\section*{Maximum width of a collisionless rf sheath: limits and scaling}

\subsection*{1. The model and its premises}

An argon plasma meets an electrode through a sheath that carries a sinusoidal current density of amplitude $J_1$ at angular frequency $\omega$. Let $x$ run from the sheath edge, $x=0$, to the electrode, $x=s_m$. The premises are these.

\begin{itemize}
\item Ions of mass $M$ cross without collisions and respond to the time-averaged potential $\bar\Phi(x)$ alone. They enter at the Bohm speed $u_B=\sqrt{T_e/M}$ with density $n_0$. Here $T_e$ is the electron temperature in energy units, and $\bar\Phi(0)=0$.
\item Electrons end at a sharp moving front $s(t)$. For $x<s(t)$ they neutralise the ions and the field is zero; for $x>s(t)$ there are none.
\item The front moves between $0$ and $s_m$. The steady ion current is left out of the current balance at the front.
\end{itemize}

The first premise is taken to require $\omega\gg\omega_{pi}$, with $\omega_{pi}=\sqrt{e^2n_0/(\varepsilon_0M)}$. The second requires $s_m\gg\lambda_D$, with $\lambda_D=\sqrt{\varepsilon_0T_e/(n_0e^2)}$. The third requires $J_1\gg en_0u_B$.

\textbf{Predict.} Does the ion mass affect $s_m$?

Flux conservation, $n_iu_i=n_0u_B$, and energy conservation, $\tfrac12Mu_i^2+e\bar\Phi=\tfrac12Mu_B^2$, combine to
\begin{equation}
\frac{n_0}{n_i}=w,\qquad w=\sqrt{1-\frac{2e\bar\Phi}{T_e}} .
\end{equation}
The mass has cancelled. It remains in the conditions on the premises, but not in the width.

\subsection*{2. What dimensions can tell}

The remaining equations contain $J_1$, $\omega$, $en_0$, $T_e/e$ and $\varepsilon_0$. With $s_m$ that makes six quantities, built from four independent dimensions, so there are two dimensionless groups. Two lengths supply them: $\lambda_D$ and
\begin{equation}
s_0=\frac{J_1}{en_0\omega}.
\end{equation}
Therefore
\begin{equation}
\frac{s_m}{s_0}=G(H),\qquad H=\frac{s_0^2}{\pi\lambda_D^2}=\frac{J_1^2}{\pi\varepsilon_0n_0T_e\,\omega^2}.
\end{equation}
Four adjustable parameters have collapsed into one argument and one scale.

\textbf{Predict.} Suppose the ion density stayed at $n_0$ throughout. What would $G$ be?

The front would then oscillate sinusoidally with amplitude $s_0$, and its full travel would give $G=2$. Acceleration thins the ions, so the front must travel farther to uncover the same charge. The next section finds how much farther.

\subsection*{3. Finding the function}

Write $\theta=\omega t$ and start the cycle with the front at $x=0$. Charge conservation at the front reads
\begin{equation}
en_i(s)\frac{ds}{dt}=J_1\sin\theta .
\end{equation}
Let the front pass position $x$ at phase $\varphi$, with $0\le\varphi\le\pi$. Then
\begin{equation}
\frac{dx}{d\varphi}=s_0\,w\sin\varphi .
\end{equation}
Position $x$ lies outside the electrons while $-\varphi<\theta<\varphi$. During that interval Gauss's law gives
\begin{equation}
E(x,\theta)=\frac{J_1}{\varepsilon_0\omega}(\cos\theta-\cos\varphi),
\end{equation}
and $E=0$ for the rest of the cycle. The mean field is
\begin{equation}
\bar E=\frac{1}{2\pi}\int_{-\varphi}^{\varphi}E\,d\theta
=\frac{en_0s_0}{\pi\varepsilon_0}(\sin\varphi-\varphi\cos\varphi).
\end{equation}

\textbf{Predict.} The potential enters through a square root. Will the equation for $w$ be nonlinear?

Differentiate $w^2=1-2e\bar\Phi/T_e$ and use $d\bar\Phi/dx=-\bar E$:
\begin{equation}
w\frac{dw}{d\varphi}=\frac{e\bar E}{T_e}\,s_0\,w\sin\varphi .
\end{equation}
The factor $w$ cancels, leaving
\begin{equation}
\frac{dw}{d\varphi}=H\sin\varphi\,(\sin\varphi-\varphi\cos\varphi).
\end{equation}
With $w(0)=1$ the integral is
\begin{equation}
w=1+H\left(\frac{\varphi}{2}+\frac{\varphi\cos2\varphi}{4}-\frac{3\sin2\varphi}{8}\right).
\end{equation}
The width follows from one more integration:
\begin{equation}
s_m=s_0\int_0^\pi w\sin\varphi\,d\varphi .
\end{equation}
The constant term of $w$ contributes 2. The three terms in the bracket contribute $\pi/2$, $-\pi/12$ and 0, so
\begin{equation}
\boxed{\,s_m=s_0\left(2+\frac{5\pi}{12}H\right)\,}
\end{equation}

\subsection*{4. Two regimes and one crossover}

In physical parameters the width is a sum of two powers:
\begin{equation}
s_m=\frac{2J_1}{en_0\omega}+\frac{5J_1^3}{12\,e\,\varepsilon_0n_0^2T_e\,\omega^3}.
\end{equation}
The terms are equal at
\begin{equation}
H_c=\frac{24}{5\pi},\qquad s_0=\sqrt{\frac{24}{5}}\,\lambda_D,\qquad s_m=4s_0 ,
\end{equation}
so $H_c=$ 1.53. Each limit now has its correction:
\begin{equation}
s_m=2s_0\left(1+\frac{H}{H_c}\right)
=\frac{5s_0^3}{12\lambda_D^2}\left(1+\frac{H_c}{H}\right).
\end{equation}
The first form serves $H\ll H_c$, the second $H\gg H_c$. Within the model both series stop after the correction shown.

The full width leaves the linear term and joins the cubic one as $s_0/\lambda_D$ grows; where the two terms cross, at $s_0/\lambda_D=$ 2.19, it is twice either of them. Plotted on logarithmic axes are $s_m/\lambda_D$ and its two terms against $s_0/\lambda_D$, a form in which no other parameter remains to be fixed.

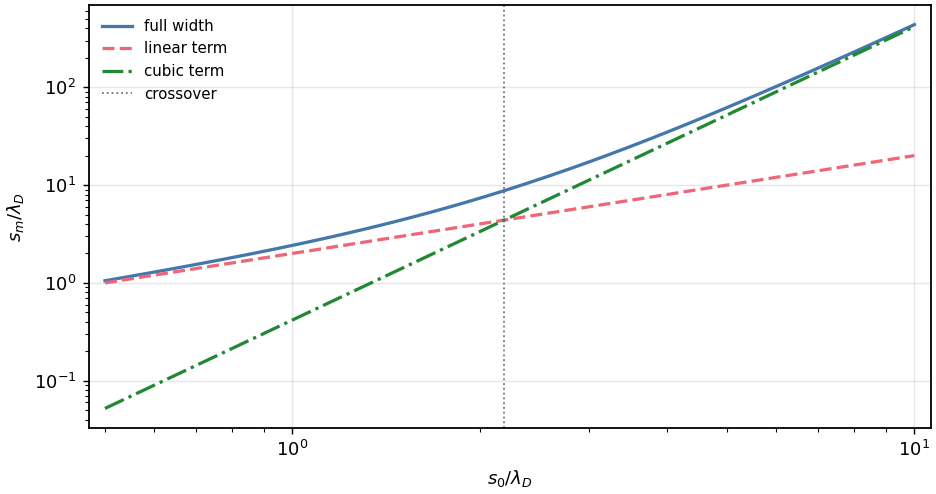

\textbf{Predict.} Which changes move the sheath towards the cubic regime: raising or lowering $J_1$, $\omega$, $n_0$ and $T_e$?

Vary one parameter at a time and call its crossover value $J_c$, $\omega_c$, $n_c$ or $T_c$. The definition of $H$ gives
\begin{equation}
\frac{H}{H_c}=\left(\frac{J_1}{J_c}\right)^2=\left(\frac{\omega_c}{\omega}\right)^2=\frac{n_c}{n_0}=\frac{T_c}{T_e},
\end{equation}
with
\begin{equation}
J_c=\omega\sqrt{\frac{24\varepsilon_0n_0T_e}{5}},\qquad
\omega_c=\frac{J_1}{\sqrt{24\varepsilon_0n_0T_e/5}},
\end{equation}
\begin{equation}
n_c=\frac{5J_1^2}{24\varepsilon_0T_e\omega^2},\qquad
T_c=\frac{5J_1^2}{24\varepsilon_0n_0\omega^2}.
\end{equation}
Raising the current, or lowering any of the other three, leads to the cubic regime. The ratios above are also the leading relative corrections. For small current, for example, the correction to the linear law is $(J_1/J_c)^2$; for large current the correction to the cubic law is $(J_c/J_1)^2$.

Between the limits, let $f=H/(H+H_c)$ be the cubic term's share of the width. Logarithmic differentiation gives the local exponents
\begin{equation}
\frac{\partial\ln s_m}{\partial\ln J_1}=1+2f,\qquad
\frac{\partial\ln s_m}{\partial\ln\omega}=-(1+2f),
\end{equation}
\begin{equation}
\frac{\partial\ln s_m}{\partial\ln n_0}=-(1+f),\qquad
\frac{\partial\ln s_m}{\partial\ln T_e}=-f .
\end{equation}

\subsection*{5. Do the limits respect the premises?}

\textbf{Predict.} The small-$H$ law is the simpler one. Can it hold accurately while the sheath is much wider than $\lambda_D$?

Let the correction to $2s_0$ be a fraction $\delta=H/H_c$. Then $s_0=\lambda_D\sqrt{24\delta/5}$ and
\begin{equation}
\frac{s_m}{\lambda_D}=2(1+\delta)\sqrt{\frac{24\delta}{5}} .
\end{equation}
For $\delta=$ 0.1 this ratio is 1.52, and it vanishes as $\delta\to0$. The linear law is thus a limit of the equations with the sharp front imposed; the condition $s_m\gg\lambda_D$ fails there. Large $H$ satisfies that condition, because $s_m/\lambda_D$ then grows as $H^{3/2}$.

Low frequency brings another restriction. The cubic regime needs $\omega\ll\omega_c$, while the ion premise needs $\omega\gg\omega_{pi}$. Since $\lambda_D\omega_{pi}=u_B$,
\begin{equation}
\frac{\omega_c}{\omega_{pi}}=\sqrt{\frac{5}{24}}\;\frac{J_1}{en_0u_B}.
\end{equation}
A frequency window between the two bounds therefore requires an rf current far above the ion current.

\subsection*{6. The large limit in terms of voltage}

At the electrode $\varphi=\pi$ and $w=1+3\pi H/4$. The mean voltage across the sheath, $\bar V=-\bar\Phi(s_m)$, is
\begin{equation}
\bar V=\frac{T_e}{2e}\left[\left(1+\frac{3\pi H}{4}\right)^2-1\right].
\end{equation}

\textbf{Predict.} At large $H$, $\bar V\propto H^2$ and $s_m\propto H^{3/2}$ when $n_0$ and $T_e$ are fixed. Which power of voltage sets the width?

Eliminating $H$ gives $s_m\propto\bar V^{3/4}$. To obtain the coefficient, write the ion current density $J_i=en_0u_B$ as
\begin{equation}
J_i=K\varepsilon_0\sqrt{\frac{2e}{M}}\,\frac{\bar V^{3/2}}{s_m^2} .
\end{equation}
Substitution of the width and voltage defines $K(H)$:
\begin{equation}
K=\frac{\pi H\,(2+5\pi H/12)^2}{\sqrt2\,(e\bar V/T_e)^{3/2}} .
\end{equation}
For large $H$, the squared width carries the correction factor $1+48/(5\pi H)$ and $\bar V^{3/2}$ carries $1+4/(\pi H)$, both to first order. Hence
\begin{equation}
K=\frac{200}{243}\left[1+\frac{28}{5\pi H}+O(H^{-2})\right].
\end{equation}
This is a Child-type law whose coefficient belongs to the oscillating front.

\subsection*{7. Numbers for an argon sheath}

Take $J_1=$ 20 A\,m$^{-2}$, a frequency of 13.56 MHz and $n_0=$ 3 × 10¹⁵ m$^{-3}$. The electron temperature is an assumed parameter, $T_e=$ 3 eV, and the ion mass is 39.95 amu. The results below are those of this model sheath.

\textbf{Predict.} With $s_0=$ 0.488 mm and $\lambda_D=$ 0.235 mm, on which side of the crossover does the sheath lie?

The ratio $s_0/\lambda_D=$ 2.08 is below $\sqrt{24/5}$, so the sheath is on the linear side. It has $H=$ 1.37. The two contributions to the width are 0.977 mm and 0.878 mm, and together
\begin{equation}
s_m=\text{1.86 mm}.
\end{equation}
The cubic term supplies 47.3 per cent of this. Each crossover below is found with the other three parameters held at their stated values.

\begin{center}
\begin{tabular}{lcccc}
Parameter & small $H$ & large $H$ & crossover & local exponent\\
\hline
$J_1$ & $J_1$ & $J_1^3$ & 21.1 A\,m$^{-2}$ & 1.95\\
$\omega/2\pi$ & $\omega^{-1}$ & $\omega^{-3}$ & 12.9 MHz & −1.95\\
$n_0$ & $n_0^{-1}$ & $n_0^{-2}$ & 2.70 × 10¹⁵ m$^{-3}$ & −1.47\\
$T_e$ & $T_e^0$ & $T_e^{-1}$ & 2.70 eV & −0.473
\end{tabular}
\end{center}

The ratios that enter the premises are $s_m/\lambda_D=$ 7.89, $\omega/\omega_{pi}=$ 7.44 and $J_1/(en_0u_B)=$ 15.5. The mean voltage is 25.4 V. The full expression gives $K=$ 1.78, against the limiting value 0.823.

\textbf{Predict.} Double the frequency at fixed $J_1$, $n_0$ and $T_e$. Will the local exponent predict too narrow or too wide a sheath?

Doubling $\omega$ halves $s_0$ and divides $H$ by four:
\begin{equation}
\frac{s_m(2\omega)}{s_m(\omega)}=\frac{1}{2}\,\frac{2+5\pi H/48}{2+5\pi H/12}.
\end{equation}
The ratio is 0.322, whereas the local power law gives $2^{-(1+2f)}=$ 0.259. The prediction is too narrow: as frequency rises, $f$ falls, and the width decreases less steeply than the starting exponent implies.